# Group orbitals from equivalent bond orbitals: SiH₄ and Si₂H₆

**Student:** Silane has four equivalent bonds. Why shouldn't its eight valence electrons occupy one fourfold level?

**Lecturer:** Equivalence makes the diagonal elements of the Hamiltonian equal, but it does not make the off-diagonal ones vanish. Take $n$ orthonormal, equivalent bond orbitals on one atom, each of energy $a$, and call the element between any two of them the geminal coupling $b$. We will show in two ways that there is one level at $a+(n-1)b$ and $n-1$ levels at $a-b$, and find what fixes $b$.

## The model

**Student:** With which Hamiltonian?

**Lecturer:** A real one-electron Hamiltonian $H$ in an orthonormal valence basis: $s,p_x,p_y,p_z$ on silicon and one orbital $\sigma_i$ on each hydrogen. The bonds point along unit vectors $\mathbf e_1,\dots,\mathbf e_4$, equal to $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$ divided by $\sqrt3$. With $\mu,\nu$ running over $x,y,z$,

$$\mathbf e_i\cdot\mathbf e_j=-\tfrac13\quad(i\ne j),\qquad \sum_i\mathbf e_i=0,\qquad \sum_i e_{i\mu}e_{i\nu}=\tfrac43\delta_{\mu\nu}.\tag{1}$$

The diagonal elements are $\varepsilon_s$, $\varepsilon_p$ and $\varepsilon_H$, and the s–p gap is $\Delta=\varepsilon_p-\varepsilon_s>0$. The off-diagonal elements allowed by tetrahedral symmetry are

$$\langle s|H|\sigma_i\rangle=V_s,\qquad \langle p_\mu|H|\sigma_i\rangle=V_p\,e_{i\mu},\qquad \langle\sigma_i|H|\sigma_j\rangle=\gamma,$$

with phases such that $V_s,V_p<0$. By SiH₂ and SiH₃ I mean two or three of these four bonds, with $H$ restricted to their bond orbitals. With carbon parameters the same algebra describes CH₂, CH₃ and CH₄.

Both routes will meet a matrix of the form

$$M(\varepsilon)=\begin{pmatrix}\varepsilon&\beta\\ \beta&\varepsilon_H\end{pmatrix},\qquad\beta<0.$$

Its secular equation is $(\varepsilon-E)(\varepsilon_H-E)=\beta^2$, and the second component of an eigenvector is $(E-\varepsilon)/\beta$ times the first. The lower root, and the squared first component of its normalised eigenvector, are therefore

$$E(\varepsilon)=\frac{\varepsilon+\varepsilon_H}{2}-\frac12\sqrt{(\varepsilon-\varepsilon_H)^2+4\beta^2},\qquad W(\varepsilon)=\frac12\left[1-\frac{\varepsilon-\varepsilon_H}{\sqrt{(\varepsilon-\varepsilon_H)^2+4\beta^2}}\right].\tag{2}$$

## First route: couple the bond orbitals

**Lecturer:** In the basis of $n$ equivalent bond orbitals $\phi_i$, the eigenvalue equation for $\sum_i u_i\phi_i$ with energy $\lambda$ reads

$$(a-b)\,u_i+b\sum_{j=1}^n u_j=\lambda u_i.$$

Equal coefficients solve it with $\lambda=a+(n-1)b$. Any set of coefficients with zero sum solves it with $\lambda=a-b$, and such sets span $n-1$ dimensions. That accounts for all $n$ solutions:

| Group | Level of $\sum_i\phi_i/\sqrt n$ | Other levels | Their orbitals |
|---|---|---|---|
| SiH₂ | $a+b$ | $a-b$ | $(\phi_1-\phi_2)/\sqrt2$ |
| SiH₃ | $a+2b$ ($\mathrm a_1$) | $a-b$ twice ($\mathrm e$) | $(2\phi_1-\phi_2-\phi_3)/\sqrt6$, $(\phi_2-\phi_3)/\sqrt2$ |
| SiH₄ | $a+3b$ ($\mathrm a_1$) | $a-b$ three times ($\mathrm t_2$) | $\tfrac{\sqrt3}{2}\sum_i e_{i\mu}\phi_i$ |

The splitting is $n|b|$. The centroid, meaning the mean of the levels counted with their degeneracies, is

$$\frac{a+(n-1)b+(n-1)(a-b)}{n}=a.$$

With every level doubly occupied, the orbital energies thus sum to $2na$ whatever the value of $b$.

**Student:** But the bond orbitals are orthogonal. Why should $b$ differ from zero?

**Lecturer:** Build them and see. The $sp^3$ hybrids are $h_i=\tfrac12(s+\sqrt3\,\mathbf e_i\cdot\mathbf p)$. By (1), the overlap of two different hybrids is $\tfrac14-\tfrac14=0$, an $s$ part cancelling a $p$ part. The Hamiltonian weights those parts with different energies, so the cancellation fails:

$$\langle h_i|H|h_j\rangle=\frac{\varepsilon_s-\varepsilon_p}{4}=-\frac\Delta4,\qquad \langle h_i|H|h_i\rangle=\frac{\varepsilon_s+3\varepsilon_p}{4}\equiv\varepsilon_h.$$

A hybrid couples to its own hydrogen and to each of the other three through

$$\beta=\tfrac12\left(V_s+\sqrt3\,V_p\right),\qquad \eta=\tfrac12\left(V_s-V_p/\sqrt3\right),$$

respectively. Now set $\phi_i=c\,h_i+d\,\sigma_i$, with $c,d>0$ and $c^2+d^2=1$. These orbitals are orthonormal, and their central-atom weight is $w=c^2$. Expanding the matrix elements gives

$$a=w\varepsilon_h+(1-w)\varepsilon_H+2cd\,\beta,\qquad b=-\frac{w\Delta}{4}+2cd\,\eta+(1-w)\gamma.\tag{3}$$

Minimising $a$ selects the lower eigenvector of $M(\varepsilon_h)$, so that $a=E(\varepsilon_h)$ and $w=W(\varepsilon_h)$.

**Student:** Then $b$ has three terms, and the s–p gap is just one of them.

**Lecturer:** Yes, so we add a premise: orbitals on different atoms are uncoupled unless they form a bond. This means $\gamma=0$ and $\eta=0$, hence $V_p=\sqrt3\,V_s$ and $\beta=2V_s$. Call it the bond-coupling model. In it $b=-w\Delta/4$ is negative, the symmetric level lies lowest, and

$$E_{\mathrm t_2}-E_{\mathrm a_1}=4|b|=w\Delta.\tag{4}$$

The splitting is the s–p gap scaled by the central-atom weight of the bond orbital. When core orbitals are included in the numbering, these two levels are $2\mathrm a_1$ and $1\mathrm t_2$ in CH₄, and $3\mathrm a_1$ and $2\mathrm t_2$ in SiH₄.

**Student:** I have two objections. You put the hybrids in by hand. You also dropped the antibonding orbitals $\phi_j^*=d\,h_j-c\,\sigma_j$, although the same model gives $\langle\phi_i|H|\phi_j^*\rangle=-cd\,\Delta/4$ for $i\ne j$.

## Second route: start from symmetry

**Lecturer:** Then start again with all eight atomic orbitals, no hybrids, and general $V_s$, $V_p$ and $\gamma$. Form the hydrogen combinations

$$G_0=\tfrac12\sum_i\sigma_i,\qquad G_\mu=\tfrac{\sqrt3}{2}\sum_i e_{i\mu}\sigma_i.$$

By (1) they are orthonormal. In the group $T_d$, $G_0$ transforms like $s$ and $G_\mu$ like $p_\mu$. The sums in (1) reduce $H$ to one $\mathrm a_1$ block in the pair $(s,G_0)$ and three identical $\mathrm t_2$ blocks in the pairs $(p_\mu,G_\mu)$:

$$H_A=\begin{pmatrix}\varepsilon_s&2V_s\\2V_s&\varepsilon_H+3\gamma\end{pmatrix},\qquad H_T=\begin{pmatrix}\varepsilon_p&2V_p/\sqrt3\\2V_p/\sqrt3&\varepsilon_H-\gamma\end{pmatrix}.\tag{5}$$

Take one normalised orbital from each block, $A=c_As+d_AG_0$ and $T_\mu=c_Tp_\mu+d_TG_\mu$, with energy expectation values $E_A$ and $E_T$. Different blocks do not couple, so within the span of these four orbitals

$$H=E_T\,\mathbb 1+(E_A-E_T)\,|A\rangle\langle A|.\tag{6}$$

**Student:** That gives one level plus three, but I see no bonds and no SiH₃.

**Lecturer:** Define

$$L_i=\tfrac12A+\tfrac{\sqrt3}{2}\sum_\mu e_{i\mu}T_\mu.$$

Their overlaps are $\tfrac14+\tfrac34\,\mathbf e_i\cdot\mathbf e_j=\delta_{ij}$, and the symmetry operations permute them as they permute the bonds. They are therefore orthonormal, equivalent bond orbitals. Since $\langle A|L_i\rangle=\tfrac12$, equation (6) gives their diagonal and off-diagonal elements as

$$a=\frac{E_A+3E_T}{4},\qquad b=\frac{E_A-E_T}{4}.\tag{7}$$

Now keep $n$ of them. The projection of $A$ on their span is $\tfrac12\sum_{i=1}^nL_i$, with squared norm $n/4$. By (6), this projection is an eigenvector of the restricted Hamiltonian, with energy

$$E_T+\frac n4(E_A-E_T)=a+(n-1)b.$$

The $n-1$ directions orthogonal to it contain no $A$ and have energy $E_T=a-b$. The mean of the $n$ levels is $E_T+(E_A-E_T)/4=a$. Setting $n=2,3,4$ reproduces the levels of the table, and shows why $a-b$ recurs in all three groups: those orbitals lie entirely in the $\mathrm t_2$ space.

**Student:** And the size of the splitting?

**Lecturer:** First constrain both blocks to share their coefficients, $c_A=c_T=c$ and $d_A=d_T=d$. Subtracting the expectation values of (5) gives

$$E_A-E_T=-w\Delta+4cd\left(V_s-V_p/\sqrt3\right)+4(1-w)\gamma.$$

This is four times the $b$ of (3), and it reduces to (4) in the bond-coupling model. Under the same constraint $L_i$ becomes $c\,h_i+d\,\sigma_i$, so the hybrids emerge as a result.

**Student:** That constraint still leaves out the antibonding orbitals. Remove it.

**Lecturer:** In the bond-coupling model the blocks are $H_A=M(\varepsilon_s)$ and $H_T=M(\varepsilon_p)$. Each has one root below $\varepsilon_H$ and one above, so the eight electrons fill the lower roots, $E_A=E(\varepsilon_s)$ and $E_T=E(\varepsilon_p)$. Call this solution relaxed, and mark its parameters from (7) with a tilde. Differentiating (2) gives $dE/d\varepsilon=W$, and hence

$$4|\tilde b|=E(\varepsilon_p)-E(\varepsilon_s)=\int_{\varepsilon_s}^{\varepsilon_p}W(\varepsilon)\,d\varepsilon=\overline W\,\Delta.\tag{8}$$

The gap is now scaled by $\overline W$, the mean of the weight function between the two atomic levels.

To compare with the first route, hold $\varepsilon_h$ fixed, write $\varepsilon_s=\varepsilon_h-3\Delta/4$ and $\varepsilon_p=\varepsilon_h+\Delta/4$, and expand:

$$4|\tilde b|=w\Delta-\tfrac14W'(\varepsilon_h)\Delta^2+O(\Delta^3),\qquad \tilde a=E(\varepsilon_h)+\tfrac3{32}W'(\varepsilon_h)\Delta^2+O(\Delta^3),$$

where

$$W'(\varepsilon)=-\frac{2\beta^2}{\left[(\varepsilon-\varepsilon_H)^2+4\beta^2\right]^{3/2}}<0.$$

The relaxed levels agree with the first route through first order in $\Delta$.

**Student:** So the centroid moves after all.

**Lecturer:** It moves because the bond orbitals change. The relaxed $L_i$ has amplitude $(d_A-d_T)/4$ on each of the other three hydrogens, and silicon weight $[W(\varepsilon_s)+3W(\varepsilon_p)]/4$. The centroid equals the energy $\tilde a$ of this new orbital. Since $W'<0$, the function $E$ is concave, and Jensen's inequality places $\tilde a$ below $E(\varepsilon_h)$.

## Numbers for silane and disilane

**Student:** How far apart are the two solutions?

**Lecturer:** Take a model silane with the assumed parameters $\varepsilon_s$ = −14 eV, $\varepsilon_p$ = −7 eV, $\varepsilon_H$ = −10 eV and $V_s$ = −2 eV, in the bond-coupling model. The results belong to this model.

| Quantity | Shared coefficients | Relaxed |
|---|---|---|
| $\mathrm a_1$ level (eV) | -15.64 | -16.47 |
| $\mathrm t_2$ level (eV) | -12.68 | -12.77 |
| Centroid (eV) | -13.42 | -13.70 |
| Geminal coupling (eV) | -0.740 | -0.925 |
| Splitting (eV) | 2.96 | 3.70 |
| Splitting divided by $\Delta$ | 0.423 | 0.529 |
| Silicon weight of a bond orbital | 0.423 | 0.424 |

The last two rows coincide for shared coefficients, as (4) requires. In the relaxed solution $\overline W$ exceeds the silicon weight of the bond orbital, so the two cannot be interchanged in (8).

How quickly do the two solutions part as the s–p gap opens? The plot follows the $\mathrm a_1$ and $\mathrm t_2$ levels and their centroid against $\Delta$, with $\varepsilon_h$ = −8.75 eV, $\varepsilon_H$ = −10 eV and $V_s$ = −2 eV held fixed and our model silane marked at $\Delta$ = 7.0 eV. Both solutions leave the fourfold level at $\Delta=0$ with the same slopes, but shared coefficients give straight lines about a fixed centroid, whereas the relaxed levels bend below those lines, $\mathrm a_1$ much more than $\mathrm t_2$, which widens the splitting and lowers the centroid.

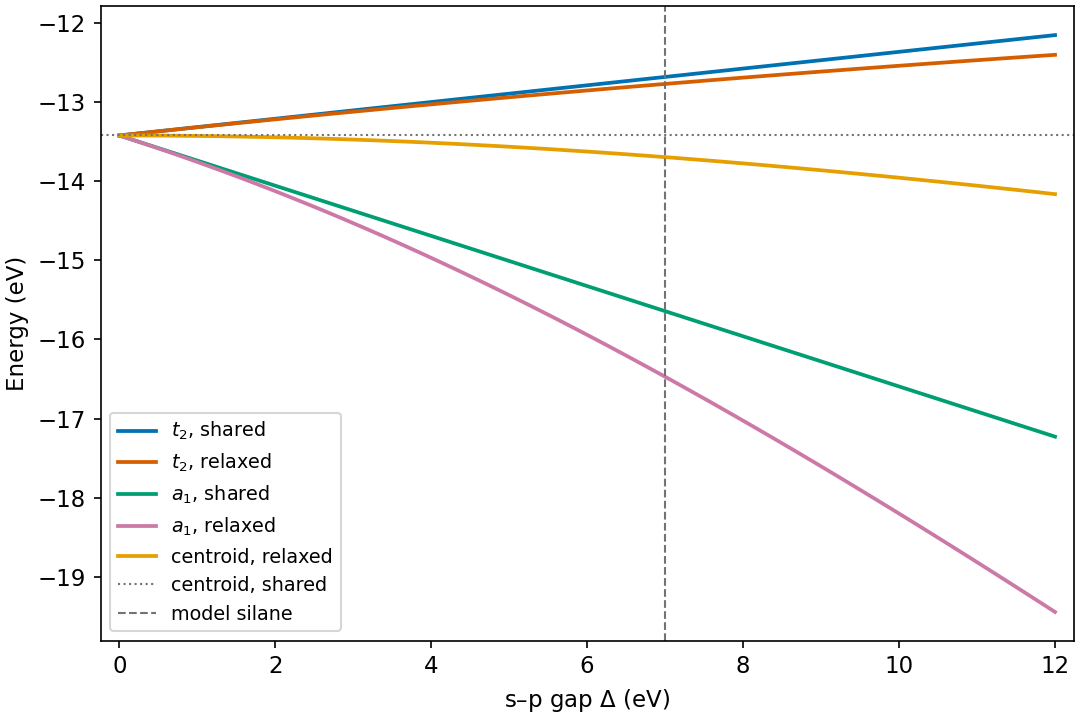

**Student:** In disilane each SiH₃ group has a neighbour. Do its levels survive?

**Lecturer:** Take staggered Si₂H₆ with the same hybrids and Si–H parameters, keep the bond-coupling premise, and restrict $H$ to the seven bond orbitals. The two hybrids facing each other are coupled by $\beta_{\mathrm{SiSi}}<0$. Their normalised sum $\chi$ is the Si–Si bond orbital, with energy $a'=\varepsilon_h+\beta_{\mathrm{SiSi}}$. It couples to each of the six Si–H bond orbitals through $b'=-c\Delta/(4\sqrt2)$, while Si–H bond orbitals on different silicon atoms are uncoupled.

The four $\mathrm e$ orbitals have coefficients summing to zero, so they do not couple to $\chi$ and stay at $a-b$. The difference of the two symmetric group orbitals, of species $\mathrm a_{2u}$, stays at $a+2b$. Their sum, of species $\mathrm a_{1g}$, couples to $\chi$ through $6b'/\sqrt6=\sqrt6\,b'$, which gives

$$E_\pm=\frac{a+2b+a'}{2}\pm\sqrt{\frac{(a+2b-a')^2}{4}+6b'^2}.$$

With an assumed $\beta_{\mathrm{SiSi}}$ = −3 eV, the model's levels in ascending order are $E_-$ = -15.85 eV, the $\mathrm a_{2u}$ level at -14.90 eV, four $\mathrm e$ orbitals at -12.68 eV, and $E_+$ = -10.80 eV. Five of the seven orbitals keep their SiH₃ energies, and the seven energies sum to $6a+a'$.

## What each route assumes

**Student:** Which premises does the first route need for which conclusion?

**Lecturer:** The level pattern needs a one-electron Hamiltonian restricted to $n$ orthonormal orbitals with a common energy and a common real coupling. It needs equivalence within the group and no symmetry of the rest of the molecule. Equation (3) adds tetrahedral $sp^3$ hybrids and two-centre bond orbitals. Equation (4) adds $\eta=\gamma=0$.

**Student:** Is orthonormality more than a convenience?

**Lecturer:** The centroid rule depends on it. With a common overlap $0<S<1$, the same coefficient vectors solve the generalised eigenvalue problem, and the levels become

$$\frac{a+(n-1)b}{1+(n-1)S},\qquad\frac{a-b}{1-S}.$$

Their centroid is

$$a-\frac{(n-1)\,S\,(b-aS)}{(1-S)\,[1+(n-1)S]},$$

which differs from $a$ unless $b=aS$.

**Student:** And the second route?

**Lecturer:** It assumes the same orthonormal basis and one-electron Hamiltonian, full $T_d$ symmetry, and one filled $\mathrm a_1$ orbital together with one filled $\mathrm t_2$ set. It obtains SiH₂ and SiH₃ as parts of that tetrahedral parent. It assumes neither hybrids nor two-centre bonds, so the pattern and the centroid rule hold for any $V_s$, $V_p$ and $\gamma$, with $a$ and $b$ given by (7). For the splitting it adds the bond-coupling premise, and then gives $w\Delta$ when the blocks share their coefficients and $\overline W\Delta$ when each block is diagonalised.